# Wigner's $d$ function at large $j$: the classical region and a lost crossing

The attempt in Section 2 is **wrong**. It counts one of the two crossings of a pair of cones. It thereby loses half of the probability for one angular momentum, and three quarters of it for a rotated Stark manifold. Equations labelled W are false.

## 1. Conventions and setting

**Rotation matrix.** Angular momenta are in units of $\hbar$, with Condon–Shortley phases. For $0<\beta<\pi$ define the real function $d^j_{m'm}(\beta)=\langle jm'|e^{-i\beta\hat J_y}|jm\rangle$, written $d$ for short. Wigner's finite sum gives the reference values:

$$d=\sqrt{\frac{(j+m')!\,(j-m')!}{(j+m)!\,(j-m)!}}\;\sum_\nu(-1)^{m'-m+\nu}\binom{j+m}{\nu}\binom{j-m}{m'-m+\nu}\left(\cos\tfrac\beta2\right)^{2j+m-m'-2\nu}\left(\sin\tfrac\beta2\right)^{m'-m+2\nu}. \tag{1}$$

The sum runs over the integers $\nu$ for which both binomials are nonzero. Unitarity and the orthogonality relation of the rotation group give

$$\sum_{m'}d^2=1,\qquad \int_0^\pi d^2\sin\beta\,d\beta=\frac{2}{2j+1}. \tag{2}$$

The tilted axis is $\mathbf z'=\mathbf z\cos\beta+\mathbf x\sin\beta$. The eigenstates of $\hat{\mathbf J}\cdot\mathbf z'$ are $e^{-i\beta\hat J_y}|jm'\rangle$. Since $d^j_{mm'}=(-1)^{m-m'}d^j_{m'm}$, the probability of finding $m'$ along $\mathbf z'$ in the state $|jm\rangle$ is $d^2$.

**Semiclassical premises.** Put

$$J=j+\tfrac12,\qquad R=J^2\sin^2\beta-m^2-m'^2+2(\cos\beta)\,mm'. \tag{3}$$

Take $J$ large at fixed $m/J$, $m'/J$ and $\beta$. Take $m'\neq\pm m$, so that $R$ is negative at $\beta=0$ and at $\beta=\pi$. The oscillating WKB form is used where $R>0$ and $\sin\beta\,|\partial_\beta R|\ll R^{3/2}$, which excludes the neighbourhood of the zeros of $R$.

**Stark manifold.** Treat hydrogen as a nonrelativistic, spinless electron bound to a fixed nucleus. Treat a uniform electric field $\mathcal E$ to first order, within one shell $n$. By the SO(4) symmetry the shell carries two commuting angular momenta, each with $j=(n-1)/2$, so that $J=n/2$. Within the shell Pauli's replacement holds:

$$\hat{\mathbf L}=\hat{\mathbf J}_1+\hat{\mathbf J}_2,\qquad \hat{\mathbf r}=\tfrac32\,na_0\,(\hat{\mathbf J}_1-\hat{\mathbf J}_2),$$

with $a_0$ the Bohr radius. For a field along $\mathbf z$ and electron charge $-e$, the Stark states are $|jm_1\rangle|jm_2\rangle$. They have orbital projection $m_l=m_1+m_2$ and energy shift $\tfrac32nea_0\mathcal E\,k$, where $k=m_1-m_2$.

The field is now turned from $\mathbf z$ to $\mathbf z'$, so fast that the state does not change during the turn. The generator $\hat L_y=\hat J_{1y}+\hat J_{2y}$ is a sum of commuting parts, so the rotation factorises. The probability of the new Stark state $(m_1',m_2')$ is

$$T=\left[d^j_{m_1'm_1}(\beta)\right]^2\left[d^j_{m_2'm_2}(\beta)\right]^2. \tag{4}$$

**Data.**

- Shell: $n$ = 40, hence $j$ = 19.5 and $J$ = 20, with 1600 states.
- Turning angle: $\beta$ = 40°.
- Field: 1 V/cm. One unit of $k$ is 76.8 MHz in frequency. The largest shift in the shell is 3.0 % of the distance to the next shell.
- Initial state: $k$ = 10, $m_l$ = 3, that is $m_1=13/2$, $m_2=-7/2$.
- Target state: $k'$ = 3, $m_l'$ = 6, that is $m_1'=9/2$, $m_2'=3/2$.

Below, $R_1$ and $R_2$ denote (3) for the first and the second angular momentum.

## 2. The wrong attempt

Plan: take the shape of $d$ from its differential equation, and its amplitude from the classical probability.

**Step 1: shape.** The eigenvalue equation of $\hat{\mathbf J}^2$ in Euler angles reads

$$\partial_\beta^2d+\cot\beta\,\partial_\beta d+\left[j(j+1)-\frac{m^2+m'^2-2(\cos\beta)\,mm'}{\sin^2\beta}\right]d=0.$$

Set $t=\ln\tan(\beta/2)$, so that $\partial_t=\sin\beta\,\partial_\beta$. Multiply by $\sin^2\beta$ and use $j(j+1)=J^2-\tfrac14$:

$$\partial_t^2d+\left(R-\tfrac14\sin^2\beta\right)d=0. \tag{5}$$

$R$ is of order $J^2$ and the other term in the bracket is of order one. Leading-order WKB keeps $R$, so the wave number in $t$ is $\sqrt R$. Let $\beta_-$ be the lower zero of $R$. The solution that decays for $\beta<\beta_-$ continues, by the Airy connection formula, into

$$d\simeq\sigma\,C\,R^{-1/4}\cos\left(S-\frac\pi4\right),\qquad S=\int_{\beta_-}^{\beta}\frac{\sqrt R}{\sin\beta}\,d\beta. \tag{6}$$

Here $\sigma=\pm1$ is an overall sign, and $C>0$ remains to be found.

**Step 2: cone.** Represent $|jm\rangle$ by a vector $\mathbf J$ of length $J$ with $J_z=m$. Its azimuth $\chi$ is uniform on the precession cone, with density $1/(2\pi)$. With $Q=\sqrt{J^2-m^2}$,

$$\mathbf J=(Q\cos\chi,\;Q\sin\chi,\;m).$$

Its projection on the tilted axis is

$$m'(\chi)=m\cos\beta+\rho\cos\chi,\qquad \rho=Q\sin\beta. \tag{7}$$

Expanding the square shows that $\rho^2-(m'-m\cos\beta)^2$ equals $R$. Hence

$$\left|\frac{dm'}{d\chi}\right|=\rho\,|\sin\chi|=\sqrt{\rho^2-(m'-m\cos\beta)^2}=\sqrt R. \tag{8}$$

**Step 3: density.** Solve (7) for the azimuth, $\chi=\varphi$ with $\varphi=\arccos[(m'-m\cos\beta)/\rho]$, and transform the uniform density:

$$P_{\rm W}(m')=\frac1{2\pi}\left|\frac{d\varphi}{dm'}\right|=\frac{1}{2\pi\sqrt R}. \tag{W1}$$

**Step 4: amplitude.** The levels $m'$ have unit spacing, so the density is to equal the local mean of $d^2$. The mean of $\cos^2$ is $\tfrac12$. Then (6) and (W1) give $C^2/2=1/(2\pi)$, and

$$d_{\rm W}=\frac{\sigma}{\sqrt\pi}\,R^{-1/4}\cos\left(S-\frac\pi4\right). \tag{W2}$$

**Step 5: Stark manifold.** Insert (W2) into (4), with $S_1$ and $S_2$ the two phases. A bar denotes the local mean:

$$T_{\rm W}=\frac{\cos^2(S_1-\pi/4)\,\cos^2(S_2-\pi/4)}{\pi^2\sqrt{R_1R_2}},\qquad \overline T_{\rm W}=\frac{1}{4\pi^2\sqrt{R_1R_2}}. \tag{W3}$$

For the target state $R_1$ = 147.6, $R_2$ = 142.7, $S_1$ = 10.402 and $S_2$ = 6.962. The **wrong answer** is a transition probability of 0.0665 %.

## 3. The symptom

**Probability is missing.** Integrate (W1) over the whole interval in which $R>0$. With $u=(m'-m\cos\beta)/\rho$ one has $R=\rho^2(1-u^2)$, so

$$\int P_{\rm W}\,dm'=\frac1{2\pi}\int_{-1}^{1}\frac{du}{\sqrt{1-u^2}}=\frac12.$$

The sum rule (2) demands 1. For the Stark manifold the total of $\overline T_{\rm W}$ is $\tfrac14$. Yet the rotation maps the shell onto itself, so no probability can leave it.

The deficit is independent of $J$, $m$ and $\beta$. It survives $J\to\infty$, so it cannot be a higher-order WKB correction.

Nor is the missing half in the tails where $R<0$. For $m_1=13/2$ the interval $R_1>0$ runs from -7.18 to 17.14. By (1), the levels inside it carry 92.5 % of the probability, and the tails carry 7.5 %.

**The first moment is wrong.** In $|jm\rangle$ the mean of $\hat J_x$ vanishes, so $\langle\hat{\mathbf J}\cdot\mathbf z'\rangle=m\cos\beta$. The attempt gives

$$\int m'P_{\rm W}\,dm'=\tfrac12\,m\cos\beta.$$

As $\beta\to0$ this tends to $m/2$, although the state is then not rotated at all.

**A ceiling is broken.** Whatever the phases, (W3) cannot exceed $1/(\pi^2\sqrt{R_1R_2})$. For the target state that ceiling is 0.0698 %. Wigner's sum gives 0.266 %, which is 3.80 times the ceiling. No change of phase can repair this, so the amplitude is at fault.

## 4. The faulty line

The fault is (W1). The rule "new density equals old density times Jacobian" requires a one-to-one map. The map (7) is two-to-one: as $\chi$ goes once round the cone, $m'$ sweeps its interval down and then up again. The arccosine returns values in $[0,\pi]$, which is half of the circle, while the weight $1/(2\pi)$ belongs to the whole circle.

Geometrically, $\mathbf J\cdot\mathbf z=m$ and $\mathbf J\cdot\mathbf z'=m'$ define two cones of vectors of length $J$. The two conditions fix $J_z$ and $J_x$, and the length then fixes $J_y^2$:

$$J_z=m,\qquad J_x=\frac{m'-m\cos\beta}{\sin\beta},\qquad J_y=\pm\frac{\sqrt R}{\sin\beta}. \tag{9}$$

- For $R>0$ the cones cross twice, at $\chi=\pm\varphi$. The crossings are mirror images in the plane of the two axes.
- For $R=0$ the crossings merge and the cones touch.
- For $R<0$ there is no real crossing.

For the target state the first angular momentum has its crossings at $\chi$ = ±92.3°, and the second at $\chi$ = ±70.7°. Step 3 kept the crossing with $J_y>0$ and dropped the other.

The attempt is also inconsistent with itself. By (6) and (9), $J_y=\pm\partial_\beta S$ at the crossings. The two travelling waves $e^{\pm iS}$ in the cosine therefore stand for the two crossings. Step 4 matched a standing wave that contains both to a probability that contains one.

## 5. The mended derivation

Steps 1 and 2 stand.

### Count both crossings

Write the density as an average over the whole cone. The delta function contributes one term for each root:

$$P(m')=\int_{-\pi}^{\pi}\frac{d\chi}{2\pi}\,\delta\big(m'-m\cos\beta-\rho\cos\chi\big)=\sum_{\chi=\pm\varphi}\frac{1}{2\pi\rho\,|\sin\chi|}.$$

By (8) the two terms are equal, so

$$P(m')=\frac{1}{\pi\sqrt R}\quad\text{for }R>0, \tag{10}$$

and $P=0$ for $R<0$. The probability between two values $a<b$ inside the allowed interval is

$$\int_a^bP\,dm'=\frac1\pi\left[\arcsin\frac{b-m\cos\beta}{\rho}-\arcsin\frac{a-m\cos\beta}{\rho}\right]. \tag{11}$$

Over the full interval this equals 1. The mean of (10) is $m\cos\beta$, equal to the quantum mean. Its variance is $\rho^2/2$. The quantum variance is $\langle\hat J_x^2\rangle\sin^2\beta=\tfrac12[j(j+1)-m^2]\sin^2\beta$. The two differ by $\tfrac18\sin^2\beta$, against a variance of order $J^2$.

Repeating Step 4 with (10) gives $C^2/2=1/\pi$, that is $C=\sqrt{2/\pi}$.

### The classical region

Let $\theta$ and $\theta'$ be the half-angles of the cones: $\cos\theta=m/J$ and $\cos\theta'=m'/J$. As a quadratic in $\cos\beta$, $R$ factorises:

$$R=J^2(\cos\beta_--\cos\beta)(\cos\beta-\cos\beta_+), \tag{12}$$

$$\beta_-=|\theta-\theta'|,\qquad \beta_+=\min(\theta+\theta',\;2\pi-\theta-\theta').$$

So $R>0$ is equivalent to $\beta_-<\beta<\beta_+$. These are the inequalities for a spherical triangle with sides $\theta$, $\theta'$ and $\beta$. At fixed $\beta$ the same region is the interior of an ellipse in the $(m,m')$ plane, with $|m'-m\cos\beta|<\rho$. For $m_1=13/2$ and $m_1'=9/2$ the turning angles are 5.96° and 148.0°.

There is no oscillation outside this region. By (1), $d$ behaves as $e^{|m-m'|t}$ for $t\to-\infty$, and as $e^{-|m+m'|t}$ for $t\to+\infty$. Where $R\le0$, equation (5) makes $\partial_t^2d$ of the same sign as $d$. Hence $|d|$ grows monotonically from either end up to the nearer turning point. Every node in $0<\beta<\pi$ lies where $R>0$.

The same argument fixes $\sigma$. At small $\beta$ the leading term of (1) has $\nu=\max(0,m-m')$, and its sign persists up to $\beta_-$. Therefore

$$\sigma=(-1)^{\max(0,\;m'-m)}.$$

### The amplitude without cones

The second relation in (2) fixes $C$ with no counting of crossings. Insert (6), replace $\cos^2$ by $\tfrac12$, and integrate over the classical region. With $x=\cos\beta$ and the factorisation (12),

$$\frac1J=\frac{C^2}{2}\int_{\beta_-}^{\beta_+}\frac{\sin\beta\,d\beta}{\sqrt R}=\frac{C^2}{2J}\int_{\cos\beta_+}^{\cos\beta_-}\frac{dx}{\sqrt{(\cos\beta_--x)(x-\cos\beta_+)}}=\frac{\pi C^2}{2J}.$$

Again $C^2=2/\pi$. Under the premises of Section 1, the **result** is

$$\boxed{\;d^j_{m'm}(\beta)\simeq\sigma\sqrt{\frac2\pi}\;R^{-1/4}\cos\left(S-\frac\pi4\right),\qquad \frac{\partial S}{\partial\beta}=\frac{\sqrt R}{\sin\beta},\qquad S(\beta_-)=0.\;} \tag{13}$$

### The phase in closed form

Put $Q'=\sqrt{J^2-m'^2}$. The spherical triangle with vertices along $\mathbf J$, $\mathbf z$ and $\mathbf z'$ has interior angles $\kappa$, $\varphi$ and $\varphi'$ at those vertices, each in $[0,\pi]$. The spherical law of cosines gives

$$\cos\kappa=\frac{J^2\cos\beta-mm'}{QQ'},\qquad \cos\varphi=\frac{m'-m\cos\beta}{Q\sin\beta},\qquad \cos\varphi'=\frac{m-m'\cos\beta}{Q'\sin\beta}.$$

Differentiate at fixed $m$ and $m'$:

$$\partial_\beta\kappa=\frac{J\sin\beta}{\sqrt R},\qquad \partial_\beta\varphi=-\frac{m-m'\cos\beta}{\sin\beta\,\sqrt R},\qquad \partial_\beta\varphi'=-\frac{m'-m\cos\beta}{\sin\beta\,\sqrt R}.$$

Weighted with $J$, $m$ and $m'$, these add up to $\sqrt R/\sin\beta$. At $\beta_-$ the triangle is flat, with $\kappa=0$. There $(\varphi,\varphi')$ is $(0,\pi)$ for $m'>m$ and $(\pi,0)$ for $m'<m$. This fixes the constant of integration:

$$S=J\kappa+m\varphi+m'\varphi'-\pi\max(m,m'). \tag{14}$$

At $\beta_+$ one has $\kappa=\pi$. The other two angles are both $0$ for $m+m'>0$ and both $\pi$ for $m+m'<0$. With $M=\max(|m|,|m'|)$, either case gives

$$S(\beta_+)=\pi(J-M)=\pi\left(j-M+\tfrac12\right).$$

Since $j-M$ is a non-negative integer, this is the Bohr–Sommerfeld condition with $j-M$ nodes. The choice $J=j+\tfrac12$ thus makes the one cosine in (13) join a decaying solution at both turning points.

### Interference and the local mean

Split (13) into its travelling waves:

$$d\simeq\frac{\sigma}{\sqrt{2\pi\sqrt R}}\left[e^{i(S-\pi/4)}+e^{-i(S-\pi/4)}\right].$$

Each wave has squared modulus $1/(2\pi\sqrt R)$. The expression in (W1) is thus the weight of a single crossing. The square of the sum is

$$d^2\simeq\frac{1+\sin2S}{\pi\sqrt R}. \tag{15}$$

The first term is the sum of the two weights, and the second is their interference. At a bright fringe $d^2$ is four times the weight of one crossing.

In $\beta$, the phase advances at a rate of order $J$. In $m'$, differentiation of (14) gives $\partial S/\partial m'=\varphi'$ modulo $\pi$, because the terms from the variation of the three angles cancel. So $2S$ advances by $2\varphi'$ per level, modulo $2\pi$.

Take $N$ consecutive levels over which $\varphi'$ and $R$ may be treated as constant. The sum of $\sin2S$ is then the imaginary part of a geometric series, bounded in modulus by $1/\sin\varphi'$. For $N\gg1/\sin\varphi'$ the interference averages out:

$$\overline{d^2}=\frac1{\pi\sqrt R}=P(m'). \tag{16}$$

The local mean of $d^2$ is the distribution of $\mathbf J\cdot\mathbf z'$ over the precession cone.

The plot below shows $d^2$ against $m'$ inside the classical region, for $j$ = 19.5, $m=13/2$ and $\beta$ = 40°, with the phase (14) continued between the levels. Away from the ends of the region, Wigner's sum follows the mended form (15), which oscillates between zero and twice the local mean (16). The square of (W2) has the same fringes at half the height, so it never rises above the true local mean.

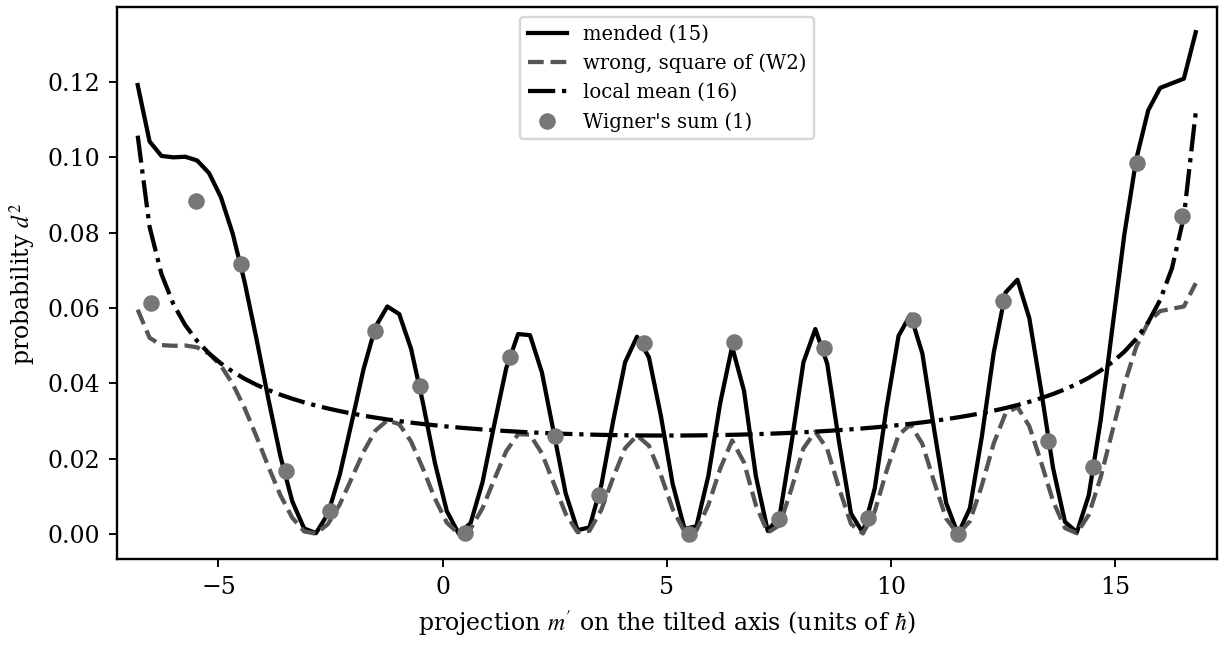

## 6. Size of the error in the Stark manifold

**One angular momentum.** Comparison of (W2) with (13) gives $d_{\rm W}=d_{\rm WKB}/\sqrt2$ throughout the classical region. The amplitude is too small by 29.3 %, and the probability by one half. The table takes $m=13/2$, with $j$ and $\beta$ as in Section 1 and the phase from (14).

| $m'$ | $R$ | Wigner's sum (1) | mended (13) | wrong (W2) |
|---|---|---|---|---|
| $-9/2$ | 58.0 | 0.2679 | 0.2670 | 0.1888 |
| $-3/2$ | 105.8 | -0.2321 | -0.2343 | -0.1657 |
| $3/2$ | 135.7 | 0.2171 | 0.2182 | 0.1543 |
| $9/2$ | 147.6 | -0.2250 | -0.2247 | -0.1589 |
| $15/2$ | 141.5 | 0.0645 | 0.0628 | 0.0444 |
| $21/2$ | 117.3 | 0.2384 | 0.2390 | 0.1690 |
| $27/2$ | 75.2 | 0.1570 | 0.1621 | 0.1147 |

Over these rows the mended form departs from Wigner's sum by at most 0.0051.

**Two angular momenta.** Each has two crossings, so four pairs of crossings lead to a given Stark state. The attempt kept one pair. The mended probabilities are

$$T\simeq\frac{4\cos^2(S_1-\pi/4)\,\cos^2(S_2-\pi/4)}{\pi^2\sqrt{R_1R_2}},\qquad \overline T=\frac1{\pi^2\sqrt{R_1R_2}}, \tag{17}$$

each four times its counterpart in (W3).

To test the local mean, take the block of final states with $-3/2\le m_1'\le23/2$ and $-19/2\le m_2'\le7/2$. These are the 14 levels nearest to $m_i\cos\beta$ for each angular momentum. Its probability is a product of two factors (11), with limits half a step beyond the outer levels.

The mean Stark shift after the turn follows from the first moments. Equation (17) gives $\langle k'\rangle=k\cos\beta$, and (W3) gives a quarter of that. In the next table the first row uses $T$, and the other rows use integrals of $\overline T$ in the last two columns.

| Quantity | from (1) and (4) | mended (17) | wrong (W3) |
|---|---|---|---|
| target state, % | 0.266 | 0.266 | 0.0665 |
| block, % | 13.8 | 14.6 | 3.64 |
| whole shell, % | 100 | 100 | 25 |
| mean shift, MHz | 588 | 588 | 147 |

For the target state the relative error is 0.19 % after mending and -75.0 % with the slip. For the block, where the local mean omits the interference term of (15), the two errors are 5.4 % and -73.6 %.

The two crossings have equal weights, so the slip is a constant factor. It leaves the classical region, the nodes and all ratios of probabilities unchanged. A comparison of normalised patterns therefore misses it, while the sum rule (2) exposes it.